# How fast does a SONOS threshold fall when trapped electrons tunnel back to the channel?

## The model

**Student:** Electrons sit throughout the nitride of a SONOS cell, and erase pulls them back into the channel. Each trap empties exponentially in time. Why should the threshold then fall linearly in the logarithm of time?

**Lecturer:** Because the time constants are spread exponentially over depth. Let me fix the geometry first. Going from channel to gate, the layers are a tunnel oxide of thickness $t_{ox}$, a nitride of thickness $t_N$ and a blocking oxide of thickness $t_b$. The depth $x$ is measured inside the nitride, from $x=0$ at the tunnel oxide to $x=t_N$ at the blocking oxide. The permittivities $\varepsilon_{ox}$, $\varepsilon_N$ and $\varepsilon_b$ are absolute ones, in F/m, and $q>0$ is the elementary charge.

The premises are these:

1. All quantities vary along the stack direction alone.
2. At $t=0$ the trapped electrons have a uniform volume density $n$ throughout the nitride.
3. A trapped electron leaves by tunnelling straight to an empty channel state. It is not recaptured, no trap is refilled, and no other charge in the stack changes.
4. The barrier in each layer has one effective height, the same for every trap and at all times.

**Student:** I object to the fourth premise. Erase applies a field, and the field changes as the charge leaves.

**Lecturer:** The premise replaces the tilted, changing barrier by a constant effective one. Everything we derive is a result for that model, so the decay constants below must not depend on depth or time.

## The emptying time

**Student:** Then where does the exponential dependence on depth come from?

**Lecturer:** From the Wentzel–Kramers–Brillouin form of the tunnelling probability, which we take as the transmission law of the model:

$$
P=\exp\left(-2\int \kappa\,dz\right),\qquad \kappa=\frac{\sqrt{2m^*\phi}}{\hbar}.
$$

Here $m^*$ is the effective mass in the barrier and $\phi$ is the effective barrier height above the electron's energy. The wave amplitude decays with $\kappa$. Probability is the squared amplitude, hence the factor 2.

An electron at depth $x$ crosses a length $x$ of nitride, where $\kappa=k_N$, and a length $t_{ox}$ of oxide, where $\kappa=k_{ox}$. The integral is therefore $k_Nx+k_{ox}t_{ox}$. With a constant attempt rate $1/\tau_0$, the escape rate is $P/\tau_0$, and its inverse is

$$
\tau(x)=\tau_0\exp(2k_{ox}t_{ox}+2k_Nx). \tag{1}
$$

**Student:** And the occupancy?

**Lecturer:** Let $f(x,t)$ be the fraction of the initial electrons still present at depth $x$. Premise 3 leaves a single loss term, so

$$
\frac{\partial f}{\partial t}=-\frac{f}{\tau(x)},\qquad f(x,0)=1,
$$

and the solution is

$$
f(x,t)=e^{-t/\tau(x)}. \tag{2}
$$

## The front

**Student:** That is a smooth function. I see no front.

**Lecturer:** Define the front as the depth $x_f$ whose emptying time equals the elapsed time, $\tau(x_f)=t$. Taking the logarithm of (1) gives

$$
\ln\frac{t}{\tau_0}=2k_{ox}t_{ox}+2k_Nx_f,
$$

and therefore

$$
x_f(t)=\frac{\ln(t/\tau_0)-2k_{ox}t_{ox}}{2k_N}. \tag{3}
$$

Now divide $t=\tau(x_f)$ by $\tau(x)$. The oxide factor cancels, and (2) becomes

$$
f(x,t)=\exp\left[-e^{-2k_N(x-x_f)}\right]. \tag{4}
$$

The profile depends on $x-x_f$ alone. Inside the nitride it moves without changing shape. Far on the channel side of $x_f$, measured in units of $1/(2k_N)$, the inner exponential is large and $f$ tends to 0. Far on the gate side it is small and $f$ tends to 1.

**Student:** How wide is the transition?

**Lecturer:** Solve (4) for the position at a given occupancy:

$$
x-x_f=-\frac{\ln(-\ln f)}{2k_N}.
$$

Subtract the position for $f=1/4$ from that for $f=3/4$:

$$
w_f=\frac{1}{2k_N}\ln\frac{\ln 4}{\ln(4/3)}. \tag{5}
$$

This width does not grow with time. The sharp-front approximation replaces (4) by a step: traps with $x<x_f$ are empty, and traps with $x>x_f$ are full. We shall calculate what that replacement costs.

**Student:** Does (3) hold from the first instant?

**Lecturer:** The front lies in the nitride when $0\le x_f\le t_N$, which means $\tau(0)\le t\le\tau(t_N)$. Before $\tau(0)$ the step model has emptied nothing; after $\tau(t_N)$ it has emptied everything. Within the interval, multiplying $t$ by 10 adds $\ln 10$ to the numerator of (3), so each decade advances the front by

$$
\delta=\frac{\ln 10}{2k_N}. \tag{6}
$$

## What an electron does to the threshold

**Student:** Then the threshold change per decade is just the charge $qn\delta$ divided by the capacitance of the whole stack.

**Lecturer:** No, and Gauss's law shows why. Threshold is the gate voltage at which the silicon surface has a prescribed potential and the silicon holds a prescribed charge. That fixes the displacement $D_0$ in the tunnel oxide, counted positive towards the gate.

Let $N(x,t)=nf(x,t)$ be the electron density. Its charge density is $-qN$, so inside the nitride

$$
D(x)=D_0-q\int_0^xN(x',t)\,dx'.
$$

In the blocking oxide the displacement keeps its value at $x=t_N$. The gate potential minus the silicon surface potential is $-\int(D/\varepsilon)\,dz$ across the stack. The $D_0$ terms do not depend on the trapped electrons. The remaining terms are

$$
V_{tr}=\frac{q}{\varepsilon_N}\int_0^{t_N}dx\int_0^xN(x',t)\,dx'
+\frac{qt_b}{\varepsilon_b}\int_0^{t_N}N(x',t)\,dx'.
$$

**Student:** The first term is a double integral. Where does a simple weight for each electron come from?

**Lecturer:** Exchange the order of integration. An electron layer at $x'$ contributes for every $x$ from $x'$ to $t_N$, a length $t_N-x'$. Renaming $x'$ as $x$ gives

$$
V_{tr}(t)=q\int_0^{t_N}N(x,t)\,g(x)\,dx,\qquad
g(x)=\frac{t_b}{\varepsilon_b}+\frac{t_N-x}{\varepsilon_N}. \tag{7}
$$

The constant part of the threshold is unaffected by erase, so the threshold falls by exactly as much as $V_{tr}$ falls.

**Student:** The tunnel oxide has vanished from the weight. That seems wrong for a layer that controls the whole process.

**Lecturer:** It controls the timing, through (3). In the threshold condition its displacement is fixed by the silicon charge, so its voltage drop is fixed too. The trapped charge changes the field between itself and the gate. This is why $g$ contains the remaining nitride and the blocking oxide.

## The slope per decade

**Student:** Put the step into (7), then.

**Lecturer:** The density is $n$ from $x_f$ to $t_N$ and zero below $x_f$, so

$$
V_{tr}(t)=qn\int_{x_f}^{t_N}g(x)\,dx
=qn\left[\frac{t_b(t_N-x_f)}{\varepsilon_b}+\frac{(t_N-x_f)^2}{2\varepsilon_N}\right]. \tag{8}
$$

Differentiating with respect to the lower limit gives $dV_{tr}/dx_f=-qn\,g(x_f)$. From (3), $dx_f/d\ln t=1/(2k_N)$. Since $\ln t$ changes by $\ln 10$ when $\log_{10}t$ changes by 1, the chain rule gives the positive rate of fall

$$
S=-\frac{dV_{tr}}{d\log_{10}t}
=\frac{qn\ln 10}{2k_N}\left[\frac{t_b}{\varepsilon_b}+\frac{t_N-x_f}{\varepsilon_N}\right]. \tag{9}
$$

**Student:** You promised a straight line in $\log t$, but $x_f$ is still in the bracket.

**Lecturer:** Then my wording needs correcting: the front position is a straight line in $\log t$, while the threshold is slightly curved or strongly curved according to the two terms in the bracket. As the front advances, the second term shrinks and $S$ decreases. Equation (9) is the local slope.

**Student:** If I measure at $t$ and again at $10t$, what difference should I expect?

**Lecturer:** Integrate the local slope over that decade. The front moves from $x_f$ to $x_f+\delta$, and $g$ is linear in $x$, so its average is its value at the midpoint. As long as $x_f+\delta\le t_N$,

$$
V_{tr}(t)-V_{tr}(10t)=qn\delta\left[g(x_f)-\frac{\delta}{2\varepsilon_N}\right]. \tag{10}
$$

Here $x_f$ is the position at the start of the decade. The difference is smaller than $S$ at the start because the later electrons have a smaller weight.

## The cost of the sharp front

**Student:** I still distrust the step. Electrons on both sides of $x_f$ are leaving at the same moment.

**Lecturer:** Let us use the smooth occupancy (2) instead. Differentiating (7) under the integral gives

$$
-\frac{dV_{tr}}{d\ln t}
=qn\int_0^{t_N}g(x)\,\frac{t}{\tau(x)}\,e^{-t/\tau(x)}\,dx.
$$

Set $w=t/\tau(x)=e^{-2k_N(x-x_f)}$. Then $dx=-dw/(2k_Nw)$, and the factor $w$ cancels:

$$
-\frac{dV_{tr}}{d\ln t}
=\frac{qn}{2k_N}\int_{w_N}^{w_0}g\,e^{-w}\,dw,
$$

with $w_0=t/\tau(0)$ and $w_N=t/\tau(t_N)$. The minus sign has reversed the limits.

**Student:** And $g$ as a function of $w$?

**Lecturer:** Since $x-x_f=-\ln w/(2k_N)$, the linear weight is

$$
g=g(x_f)+\frac{\ln w}{2k_N\varepsilon_N}.
$$

Take the front far from both nitride faces, in the sense $w_0\to\infty$ and $w_N\to0$. The two integrals needed are

$$
\int_0^\infty e^{-w}\,dw=1,\qquad
\int_0^\infty e^{-w}\ln w\,dw=\Gamma'(1)=-\gamma,
$$

where $\gamma$ is Euler's constant. After multiplication by $\ln 10$, the smooth-front slope is

$$
S_{smooth}=\frac{qn\ln 10}{2k_N}
\left[g(x_f)-\frac{\gamma}{2k_N\varepsilon_N}\right]. \tag{11}
$$

**Student:** So the finite width does not blur the slope away?

**Lecturer:** It does not. Equation (11) is (9) with the weight evaluated at $x_f+\gamma/(2k_N)$ instead of $x_f$. If $g$ were constant, the two slopes would be equal in this limit. The relative reduction caused by the smooth profile is

$$
r=\frac{\gamma}{2k_N\varepsilon_Ng(x_f)}. \tag{12}
$$

The sharp-front slope is justified when $r\ll1$ and the front is far from both faces. The same shift applies throughout a decade, so the smooth counterpart of (10) is

$$
V_{tr}(t)-V_{tr}(10t)=qn\delta
\left[g(x_f)-\frac{\delta}{2\varepsilon_N}-\frac{\gamma}{2k_N\varepsilon_N}\right]. \tag{13}
$$

## A cell with a thin tunnel oxide

**Student:** Give me numbers for a SONOS cell with a 1.8 nm tunnel oxide.

**Lecturer:** We take a model cell and look at it after an erase time of 0.01 s. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Nitride thickness $t_N$ | 6 nm |
| Blocking-oxide thickness $t_b$ | 5 nm |
| Relative permittivity of the nitride | 7.5 |
| Relative permittivity of the blocking oxide | 3.9 |
| Tunnelling mass in both layers, in units of the electron mass | 0.4 |
| Effective barrier height in the oxide | 2.5 eV |
| Effective barrier height in the nitride | 1.5 eV |
| Attempt time $\tau_0$ | 10⁻¹³ s |
| Initial electron density $n$ | 10¹⁹ cm⁻³ |

The expression for $\kappa$ gives $k_{ox}=$ 5.12 nm⁻¹ and $k_N=$ 3.97 nm⁻¹. The oxide exponent $2k_{ox}t_{ox}$ is 18.4, so traps at the tunnel-oxide interface have $\tau(0)=$ 1.02 × 10⁻⁵ s.

**Student:** The erase time is longer than that, so the front has entered the nitride.

**Lecturer:** Equation (3) puts it at $x_f=$ 0.867 nm, and (6) gives an advance of 0.290 nm per decade. The front is still inside the nitride one decade later, as (10) requires. The width (5), between occupancies 1/4 and 3/4, is 0.198 nm.

For the threshold, (8) gives an electron contribution of 1.83 V for the full nitride, with $x_f=0$, and 1.51 V at the chosen time. The local slope from (9) is

$$S=\frac{qn\ln 10}{2k_N}\,g(x_f),$$

which evaluates to **0.1032 V per decade**.

**Student:** And the price of the step?

**Lecturer:** The reduction $r$ from (12) is 0.49 per cent, and the smooth-front slope (11) is 0.1027 V per decade. Over the whole decade from 0.01 s to 0.100 s, the sharp-front fall (10) is 0.1022 V. The smooth-front formula (13) gives 0.1017 V, while direct numerical integration of (7) with occupancy (2) gives 0.1017 V. For this model cell, the threshold therefore falls at a local rate of 0.103 V per decade in the sharp-front description.

The electron contribution $V_{tr}$ to the threshold is plotted against erase time for this cell, with a 1.8 nm tunnel oxide, a 6 nm nitride and all other parameters held at the values above. In the step model it stays constant until $\tau(0)$ and then falls along a nearly straight line in $\log t$, which flattens slightly as the front advances. The smooth occupancy rounds off the corner at $\tau(0)$ and afterwards runs just below the sharp-front curve.

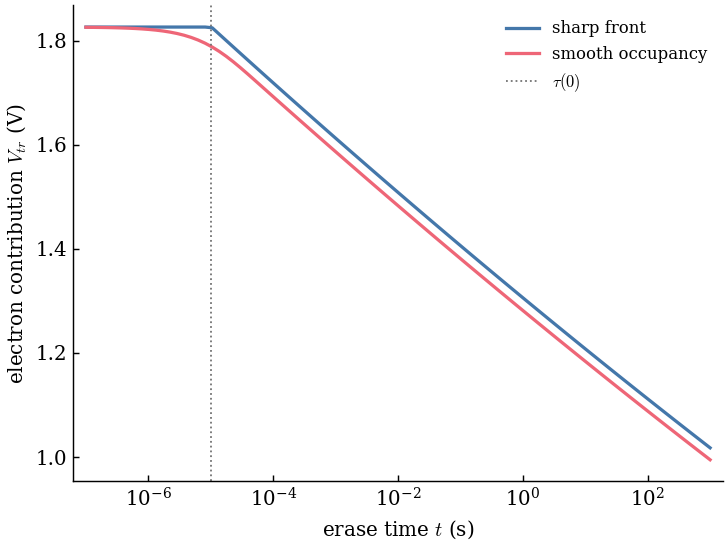

